# Periodic sinc functions and their plane-wave equivalence

A uniform periodic grid with an odd number of points carries a basis of localised functions that spans the same space as a set of plane waves. This page proves that statement twice, gives the kinetic-energy matrix in closed form, and assigns a plane-wave cutoff to a grid spacing. The numbers are for a model cell of a silicon nanorod with a spacing of 0.5 bohr.

## Conventions and result

Hartree atomic units are used: energies in hartree, lengths in bohr, and a plane wave of wave vector $G$ has kinetic energy $G^2/2$. The symbol $h$ is the grid spacing. Functions have period $L$, which corresponds to the $\Gamma$ point. In one dimension,

$$N=2M+1,\quad M\ge 1,\qquad h=L/N,\qquad x_j=jh,\quad j=0,\dots,N-1 .$$

The periodic sinc function and its translates are

$$D(x)=\frac{\sin(N\pi x/L)}{N\sin(\pi x/L)},\qquad D_j(x)=D(x-x_j),$$

with removable singularities filled by their limits. Because $N$ is odd, numerator and denominator both change sign under $x\to x+L$, so $D$ has period $L$.

**Result.**

1. Cardinality: $D_j(x_k)=\delta_{jk}$.
2. Orthogonality: $\int_0^L D_jD_k\,dx=h\,\delta_{jk}$.
3. Span: the $D_j$ span the $N$ plane waves $e^{2\pi i m x/L}$ with $|m|\le M$.
4. Second derivative: in the orthonormal functions $\chi_j=D_j/\sqrt h$, the matrix $B_{jk}=\int_0^L\chi_j\chi_k''\,dx$ equals $D''(x_j-x_k)$. With $n=j-k$,

$$B_{jj}=-\left(\frac{2\pi}{L}\right)^2\frac{N^2-1}{12},\qquad B_{jk}=-\left(\frac{2\pi}{L}\right)^2\frac{(-1)^n\cos(\pi n/N)}{2\sin^2(\pi n/N)}\quad(n\neq0).$$

5. Cutoff: in three dimensions with the same $h$ along each axis, the sphere whose reciprocal-space volume matches the basis size has

$$E_\text{cut}=\frac{(6\pi^2)^{2/3}}{2h^2}.$$

In the unnormalised functions $D_j$ the second-derivative matrix is $hB$, and the overlap matrix is $h$ times the identity. The factor $h$ cancels in the generalised eigenvalue problem.

## Derivation 1: Fourier sums

**The function as a sum.** Put $\theta=2\pi x/L$. The geometric series gives

$$\sum_{m=-M}^{M}e^{im\theta}=\frac{e^{i(M+1/2)\theta}-e^{-i(M+1/2)\theta}}{e^{i\theta/2}-e^{-i\theta/2}}=\frac{\sin(N\theta/2)}{\sin(\theta/2)} .$$

Hence

$$D_j(x)=\frac1N\sum_{m=-M}^{M}e^{-2\pi i mj/N}\,e^{2\pi i m x/L}.$$

**Cardinality.** At $x=x_k$ the sum is $\frac1N\sum_m e^{2\pi i m(k-j)/N}$. For $k=j$ it is 1. For $k\ne j$ it runs over $N$ consecutive powers of an $N$th root of unity other than 1, and the geometric series vanishes.

Where do two neighbouring basis functions vanish? For $N=7$, $D_1$ and $D_2$ are plotted over one period, with their values at the grid points marked. Each is 1 at its own grid point and 0 at all the others, while between the grid points both functions are nonzero and overlap.

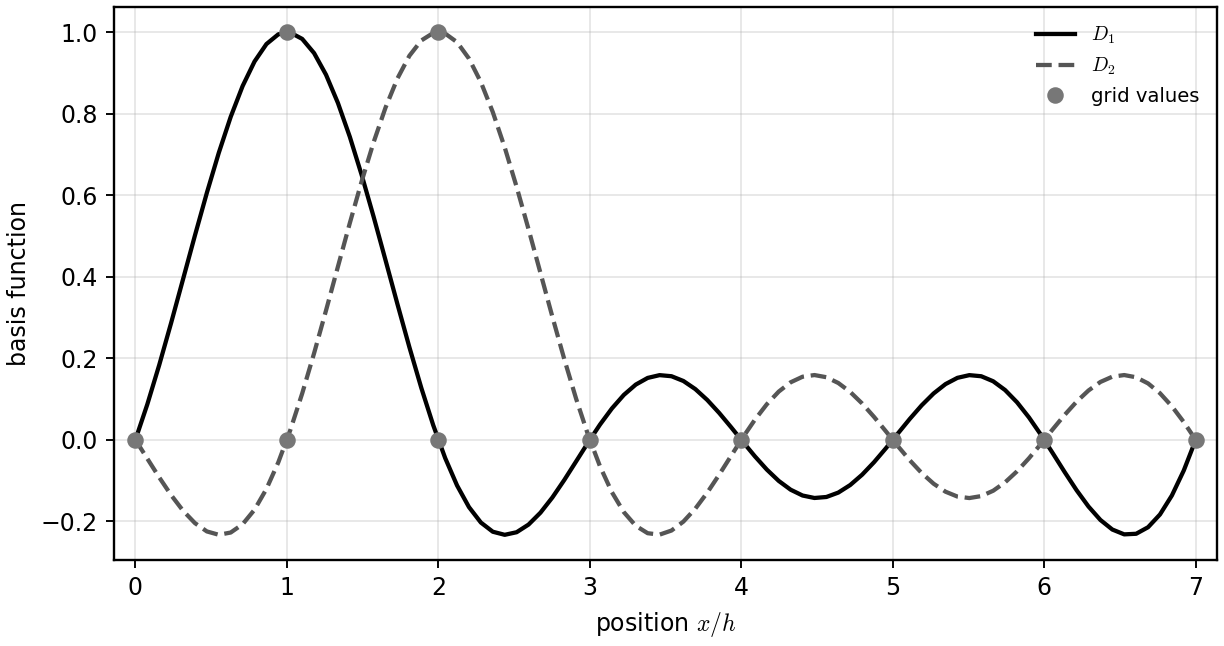

**Orthogonality.** The $D_j$ are real, so one factor may be conjugated. Plane waves with different $m$ are orthogonal and each has squared norm $L$. Therefore

$$\int_0^L D_jD_k\,dx=\frac{L}{N^2}\sum_{m=-M}^{M}e^{2\pi i m(j-k)/N}=\frac LN\,\delta_{jk}=h\,\delta_{jk}.$$

**Span.** The coefficients $e^{-2\pi i mj/N}/\sqrt N$ form a unitary matrix, by the same root-of-unity sum. Inverting it gives

$$e^{2\pi i m x/L}=\sum_{j=0}^{N-1}e^{2\pi i mj/N}D_j(x),\qquad |m|\le M .$$

Each plane wave is a combination of the $D_j$, and each $D_j$ is a combination of the plane waves.

**Second derivative.** Differentiation multiplies each plane wave by $-(2\pi m/L)^2$. Integrating as for the overlap and dividing by $h$,

$$B_{jk}=-\left(\frac{2\pi}{L}\right)^2\frac1N\,S_n,\qquad S_n=\sum_{m=-M}^{M}m^2\omega^m,\quad \omega=e^{2\pi i n/N}.$$

Differentiating the sum for $D$ twice at $x_j-x_k$ gives the same expression, so $B_{jk}=D''(x_j-x_k)$.

On the diagonal, $\omega=1$ and

$$\frac{S_0}{N}=\frac{M(M+1)(2M+1)}{3N}=\frac{M(M+1)}{3}=\frac{N^2-1}{12}.$$

Off the diagonal, multiply $S_n$ by $\omega-2+\omega^{-1}=-4\sin^2(\pi n/N)$ and collect powers. An interior power $\omega^m$ receives $(m-1)^2-2m^2+(m+1)^2=2$. The powers $\omega^{\pm M}$ lack one neighbour and receive $2-(M+1)^2$. The powers $\omega^{\pm(M+1)}$ receive $M^2$. So

$$-4\sin^2\!\frac{\pi n}{N}\;S_n=2\sum_{m=-M}^{M}\omega^m-(M+1)^2(\omega^M+\omega^{-M})+M^2(\omega^{M+1}+\omega^{-M-1}).$$

The first sum vanishes. From $\omega^N=1$ follows $\omega^{M+1}=\omega^{-M}$, so both brackets are equal. Their common value is

$$2\cos\frac{2\pi nM}{N}=2\cos\!\left(\pi n-\frac{\pi n}{N}\right)=2(-1)^n\cos\frac{\pi n}{N}.$$

Since $M^2-(M+1)^2=-N$,

$$\frac{S_n}{N}=\frac{(-1)^n\cos(\pi n/N)}{2\sin^2(\pi n/N)},$$

which is the stated off-diagonal element.

**Cutoff by counting reciprocal-lattice points.** In a rectangular cell with edges $L_\alpha=N_\alpha h$, products of three periodic sinc functions span the plane waves with $|m_\alpha|\le M_\alpha$. Surround each reciprocal-lattice point by its box of edges $2\pi/L_\alpha$. Along each axis the $N_\alpha$ boxes cover the interval from $-\pi/h$ to $\pi/h$, so the whole basis fills a cube of volume $(2\pi/h)^3$. A sphere of equal volume has radius $G_c$ with

$$\frac{4\pi}{3}G_c^3=\left(\frac{2\pi}{h}\right)^3\quad\Rightarrow\quad G_c=\frac{(6\pi^2)^{1/3}}{h},\qquad E_\text{cut}=\frac{G_c^2}{2}=\frac{(6\pi^2)^{2/3}}{2h^2}.$$

The integer number of lattice points in the sphere can differ from $N_xN_yN_z$, and the difference can be bounded. Let $\delta=\pi\,(L_x^{-2}+L_y^{-2}+L_z^{-2})^{1/2}$ be half the diagonal of a box. Boxes centred inside the sphere lie within radius $G_c+\delta$, and together they cover the sphere of radius $G_c-\delta$. For $\delta<G_c$,

$$\left(1-\frac{\delta}{G_c}\right)^3\le\frac{\text{points in sphere}}{N_xN_yN_z}\le\left(1+\frac{\delta}{G_c}\right)^3 .$$

Both bounds tend to 1 when all cell edges grow at fixed $h$.

## Derivation 2: interpolation and quadrature

This route starts from the zeros of $D$ and does not use its Fourier coefficients.

**Span and cardinality.** Let $z=e^{2\pi i x/L}$ and let $\mathcal T$ be the space of combinations of $z^m$ with $|m|\le M$. Its dimension is $N$. Writing the sines as exponentials,

$$D=\frac{z^{-M}}{N}\,\frac{z^N-1}{z-1}.$$

The numerator $z^N-1$ has the simple roots $z=e^{2\pi i k/N}$, which are the grid points. Division by $z-1$ removes the root at $x=0$ and leaves a polynomial of degree $N-1=2M$. Hence $D\in\mathcal T$, and $D$ vanishes at every grid point except $x=0$. There the quotient tends to the derivative of $z^N$ at $z=1$, which is $N$, so $D(0)=1$. Translation preserves $\mathcal T$, so $D_j\in\mathcal T$ and $D_j(x_k)=\delta_{jk}$.

If $\sum_jc_jD_j=0$, evaluation at $x_k$ gives $c_k=0$. The $N$ functions are therefore independent and form a basis of $\mathcal T$. Each $f\in\mathcal T$ obeys

$$f(x)=\sum_{j=0}^{N-1}f(x_j)D_j(x).$$

**Orthogonality by quadrature.** Compare $\int_0^L z^m dx$ with the grid sum $h\sum_k z^m(x_k)$ for $|m|<N$. For $m=0$ both equal $L$. For $m\neq0$ the integral vanishes. Shifting the grid by one spacing permutes its points but multiplies the sum by $e^{2\pi i m/N}\neq1$, so the sum vanishes too. The grid sum thus integrates every combination of $z^m$ with $|m|\le N-1$ exactly.

The product of two functions in $\mathcal T$ contains powers up to $|m|=2M=N-1$. For $f\in\mathcal T$,

$$\int_0^L D_jf\,dx=h\sum_kD_j(x_k)f(x_k)=h\,f(x_j).$$

With $f=D_k$ this is the overlap $h\,\delta_{jk}$. With $f=D_k''$, which also lies in $\mathcal T$, division by $h$ gives $B_{jk}=D''(x_j-x_k)$.

**Second derivative by the product rule.** Put $u=\pi x/L$ and regard $D$ as a function of $u$, with primes in this paragraph denoting $d/du$. The definition reads

$$D\,\sin u=\frac{\sin Nu}{N}.$$

At $u_n=\pi n/N$ with $n$ not a multiple of $N$, $D=0$ and $\sin Nu_n=0$. One differentiation gives

$$D'\sin u_n=\cos Nu_n=(-1)^n .$$

A second differentiation gives

$$D''\sin u_n+2D'\cos u_n=0\quad\Rightarrow\quad D''=-\frac{2(-1)^n\cos u_n}{\sin^2u_n}.$$

At $u=0$ the Taylor series of both sines yields

$$D=\frac{1-N^2u^2/6+\dots}{1-u^2/6+\dots}=1-\frac{N^2-1}{6}u^2+\dots\quad\Rightarrow\quad D''=-\frac{N^2-1}{3}.$$

Returning to $x$ multiplies by $(\pi/L)^2=\frac14(2\pi/L)^2$. This reproduces both elements of $B$.

**Cutoff by density of basis functions.** For fixed $x$, the function $f(y)=D(x-y)$ lies in $\mathcal T$, and $f(x_j)=D_j(x)$. Interpolation followed by $y=x$ gives

$$\sum_jD_j(x)^2=D(0)=1\quad\Rightarrow\quad\sum_j\chi_j(x)^2=\frac1h .$$

In three dimensions the orthonormal product functions have the density $1/h^3$ at every point. Normalised plane waves in a sphere have the density (number of waves)/(cell volume). When the cell edges grow at fixed $h$, this Riemann sum tends to

$$\int_{|G|<G_c}\frac{d^3G}{(2\pi)^3}=\frac{G_c^3}{6\pi^2}.$$

Equating the densities gives $G_c^3=6\pi^2/h^3$ and the same $E_\text{cut}$.

## What each route assumes

Both routes assume odd $N$, periodic functions, a uniform grid and, for the cutoff, a rectangular cell with one spacing $h$ for all axes.

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Span | Unitary discrete Fourier matrix | Zeros of $z^N-1$ and a dimension count |
| Overlap | Orthogonality of plane waves | Grid quadrature for $\lvert m\rvert\le N-1$ |
| Second derivative | Finite sum of $m^2\omega^m$ | Product rule and Taylor series |
| Cutoff | Equal reciprocal-space volumes, any cell size | Equal densities in the limit of a large cell |

## A matrix to check by hand

For $N=3$ the diagonal factor is $8/12=2/3$ and the off-diagonal factor is $-\cos(\pi/3)/[2\sin^2(\pi/3)]=-1/3$:

$$B=-\left(\frac{2\pi}{L}\right)^2\frac13\begin{pmatrix}2&-1&-1\\-1&2&-1\\-1&-1&2\end{pmatrix}.$$

The eigenvalues of the matrix with its factor $1/3$ are 0, 1 and 1. These are the values of $m^2$ for $m=0,\pm1$, as the equivalence requires.

## Silicon nanorod cell

Take the rod axis along $z$. The model cell has an assumed grid of 81 × 81 × 41 points, so its edges are 40.5 × 40.5 × 20.5 bohr and the basis has 269001 functions. The results below depend on the spacing and the point counts and contain no material property of silicon.

The kinetic-energy matrix is $-\frac12B$ summed over the three axes. Its diagonal element is 19.7 hartree. The element between nearest neighbours along $x$ is −4.00 hartree.

Three energies describe the basis:

| Energy | Formula | hartree | eV |
|---|---|---|---|
| Sphere inside the cube | $E_\text{in}=\pi^2/(2h^2)$ | 19.7 | 537 |
| Sphere of equal volume | $E_\text{cut}=(6\pi^2)^{2/3}/(2h^2)$ | 30.4 | 827 |
| Highest plane wave in the basis | $E_\text{top}=\frac{\pi^2}{2h^2}\sum_\alpha(1-1/N_\alpha)^2$ | 57.3 | 1560 |

For this cell the bounds from Derivation 1 place the number of plane waves in the equal-volume sphere between 0.929 and 1.07 times the number of grid functions.

**Equal size is not equal space.** The sphere at $E_\text{cut}$ contains the plane wave along $x$ with index $M_x+1$, which the grid basis lacks. The grid basis contains the corner plane wave at $E_\text{top}$, which the sphere lacks. Neither space contains the other.

Two inclusions do hold. Every plane wave with energy below $E_\text{in}$ has $|m_\alpha|<N_\alpha/2$ and belongs to the grid basis. Every plane wave of the grid basis has energy at most $E_\text{top}$. For one fixed Hamiltonian, bounded below and with all matrix elements integrated exactly, the variational principle therefore orders the lowest eigenvalues:

$$\varepsilon_0(\text{sphere to }E_\text{top})\;\le\;\varepsilon_0(\text{grid basis})\;\le\;\varepsilon_0(\text{sphere below }E_\text{in}).$$

## The potential is a separate step

The equivalence covers the function space and the kinetic energy. Replacing the potential matrix by its grid values, $V(x_j)\delta_{jk}$, is a further approximation. Take one Fourier component $V=e^{2\pi i p x/L}$ with $1\le p\le N-1$. Between normalised plane waves $m$ and $m'$ the integral gives 1 for $m-m'=p$ and 0 otherwise. The grid version gives

$$\frac1N\sum_{j=0}^{N-1}e^{2\pi i(m'+p-m)j/N},$$

which is 1 for $m-m'=p$ and also for $m-m'=p-N$. The second set of entries is aliasing. A grid code and a plane-wave code with the same $N$ plane waves thus have the same kinetic matrix after the Fourier transform, and they have the same Hamiltonian when their potential matrices are built by the same rule.